# Recovering index and Courant number from two Yee-grid phases

**The two readings.** I have two one-dimensional runs through the same uniform, lossless model dielectric, which stands in for silicon nitride. The vacuum wavelength is $\lambda=$ 1310 nm. Each run carries a steady forward wave along a grid axis, with no reflected wave. I record the phase advance $\phi$ between two planes, followed from cell to cell so that no multiple of $2\pi$ is lost. The readings are made for this exercise and rounded as data are.

| Run | Cell (nm) | Cells between planes | Phase advance (rad) |
|---|---:|---:|---:|
| 1 | 40 | 3000 | 1144.06 |
| 2 | 20 | 6000 | 1140.71 |

The planes are $L=$ 120 µm apart in both runs. Each phase has an independent standard error $\sigma=$ 0.01 rad. The time step was halved together with the cell, so both runs share one Courant number

$$S=\frac{c\,\Delta t}{n\,\Delta x},\qquad 0<S<1 .$$

I want $n$ and $S$.

## What the grid does to the wavenumber

I take propagation along $x$ with fields $E_y$ and $H_z$, staggered by half a cell and half a time step. The Yee updates are

$$n^2\varepsilon_0\frac{E_j^{m+1}-E_j^m}{\Delta t}=-\frac{H_{j+1/2}^{m+1/2}-H_{j-1/2}^{m+1/2}}{\Delta x},$$

$$\mu_0\frac{H_{j+1/2}^{m+1/2}-H_{j+1/2}^{m-1/2}}{\Delta t}=-\frac{E_{j+1}^m-E_j^m}{\Delta x}.$$

I insert waves proportional to $e^{i(k_{\rm num}x-\omega t)}$. Each centred difference then gives a sine:

$$n^2\varepsilon_0E\,\frac{\sin(\omega\Delta t/2)}{\Delta t}=H\,\frac{\sin(k_{\rm num}\Delta x/2)}{\Delta x},$$

$$\mu_0H\,\frac{\sin(\omega\Delta t/2)}{\Delta t}=E\,\frac{\sin(k_{\rm num}\Delta x/2)}{\Delta x}.$$

Multiplying the two lines removes the amplitudes. With $k=n\omega/c$ I have $\omega\Delta t=Sk\Delta x$, and the forward branch is

$$\sin\frac{k_{\rm num}\Delta x}{2}=\frac1S\sin\frac{Sk\Delta x}{2}.$$

Now I set $\theta=k\Delta x$ and expand the sine and then the arcsine:

$$k_{\rm num}=k\left[1+\frac{(1-S^2)\theta^2}{24}+\frac{(1-S^2)(9-S^2)\theta^4}{16\cdot5!}+O(\theta^6)\right].$$

The first correction is the leading numerical dispersion. Since $k_{\rm num}-k$ does not depend on position, the phase error $(k_{\rm num}-k)L$ grows linearly with $L$.

## First pass: leading order

Let $\kappa_i=\phi_i/L$ be the measured wavenumbers, and let $\Delta x$ now denote the cell of run 1. Halving the cell divides the leading correction by four, so

$$k\approx\frac{4\kappa_2-\kappa_1}{3},\qquad 1-S^2\approx\frac{32(\kappa_1-\kappa_2)}{k^3\Delta x^2}.$$

With $n=k\lambda/(2\pi)$ this gives $n\approx$ 1.97998 and $S\approx$ 0.5900.

Before I accept these values, I check what the next term does to them. It enters $\kappa_1$ with full weight and $\kappa_2$ with weight $1/16$. Carrying it through the second estimator multiplies the inferred $1-S^2$ by

$$1+\frac{(9-S^2)\theta^2}{64}+O(\theta^4).$$

The corresponding first-order shift in $S$ is

$$\delta S\approx-\frac{1-S^2}{2S}\,\frac{(9-S^2)\theta^2}{64}.$$

I can evaluate this once I have a better $S$, so I go back to the sine relation.

## Second pass: no expansion

I define the half-phases per cell $a_i=\phi_i/(2N_i)$, where $N_i$ is the number of cells, and $y=Sk\Delta x/4$. The coarse cell has twice the width of the fine one, hence

$$\sin a_1=\frac{\sin 2y}{S},\qquad \sin a_2=\frac{\sin y}{S}.$$

Dividing the first by the second eliminates $S$:

$$\cos y=\frac{\sin a_1}{2\sin a_2},\qquad S=\frac{\sin y}{\sin a_2},\qquad k=\frac{4y}{S\Delta x}.$$

I take $0<y<\pi/4$, which means that the coarse time step satisfies $\omega\Delta t<\pi$. The arccosine then has one admissible value. The data give $y=$ 0.05705, and from it

- $S=$ 0.6007
- $n=$ 1.98001

The leading-order value of $S$ was off by −0.0107. The shift formula above predicts −0.0104, so the next term of the series explains the discrepancy to within a tenth.

Eliminating $S$ between the two sine relations picks out the pair of $S$ and $n$ that both runs allow. Each curve shows the index that one run gives for a trial Courant number, with its phase advance and cell width held fixed at $\lambda=$ 1310 nm. The curve of the coarse run is the steeper one, and the two cross at $S=$ 0.6007 and $n=$ 1.98001.

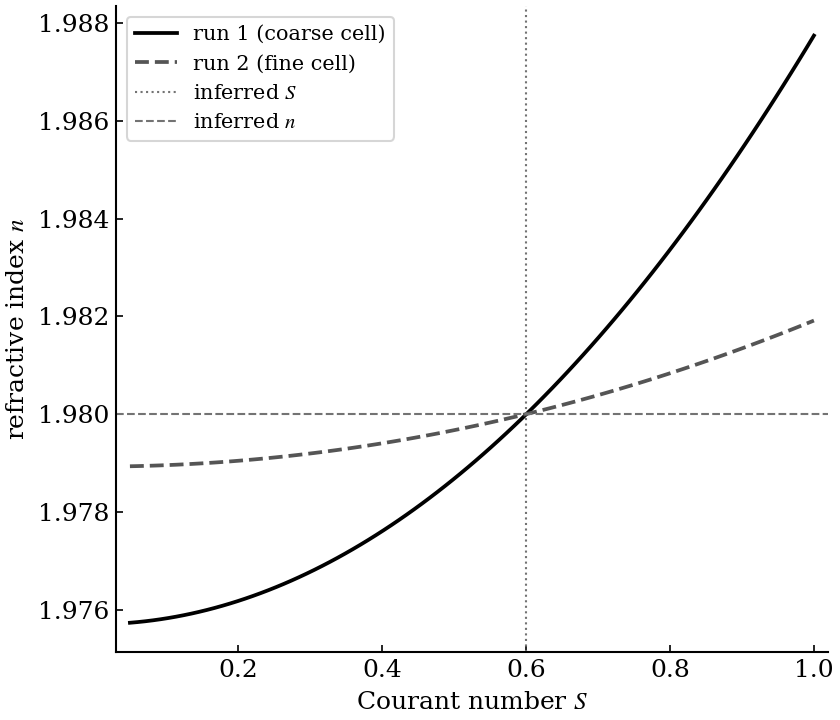

## Carrying the phase errors through

I differentiate the logarithm of $\cos y=\sin a_1/(2\sin a_2)$:

$$dy=\cot y\,(\cot a_2\,da_2-\cot a_1\,da_1).$$

The other two relations give

$$\frac{dS}{S}=\cot y\,dy-\cot a_2\,da_2,\qquad \frac{dn}{n}=\frac{dk}{k}=\frac{dy}{y}-\frac{dS}{S}.$$

Here $\lambda$ and the cell widths are taken as error-free. With $e=\cot y\,(1/y-\cot y)$, substitution yields

$$\frac{dS}{S}=-\cot^2y\,\cot a_1\,da_1+(\cot^2y-1)\cot a_2\,da_2,$$

$$\frac{dn}{n}=-e\cot a_1\,da_1+(1+e)\cot a_2\,da_2.$$

The phase errors are independent, so the two contributions in each line add in quadrature, with standard errors $\sigma/(2N_i)$ for $a_i$. To first order in $\sigma$ I find

- $\sigma_S=$ 0.0023
- $\sigma_n=$ 2.4 × 10⁻⁵

The relative error of $S$ is 310 times that of $n$. The factor $\cot^2y$ causes this: $S$ is read from the small difference between the two runs, while $n$ is read from the full phase.

The two errors are also correlated. Summing the products of the matching coefficients and dividing by the two standard errors gives a correlation coefficient of 0.86. To first order, an error in only one of the two phases shifts the inferred $n$ and $S$ in the same direction, since its coefficients in the two lines have the same sign.

The leading-order shift in $S$ exceeds $3\sigma_S$. For these data the second pass is needed. At fixed cell width and fixed $\sigma$, both standard errors fall as $1/L$, because $N_i$ is proportional to $L$.

## What the inferred parameters say about the coarse run

The inferred time step of run 1 is $\Delta t=Sn\Delta x/c=$ 1.59 × 10⁻¹⁶ s.

Its accumulated phase error is $\phi_1-kL=$ 4.45 rad. The leading dispersion formula, evaluated with the inferred $n$ and $S$, gives 4.38 rad. By linearity, the error reaches $\pi$ after

$$L_\pi=\frac{\pi}{\kappa_1-k},$$

which is 84.7 µm.

My result for the model dielectric is $n=$ 1.98001 ± 0.00002 and $S=$ 0.6007 ± 0.0023.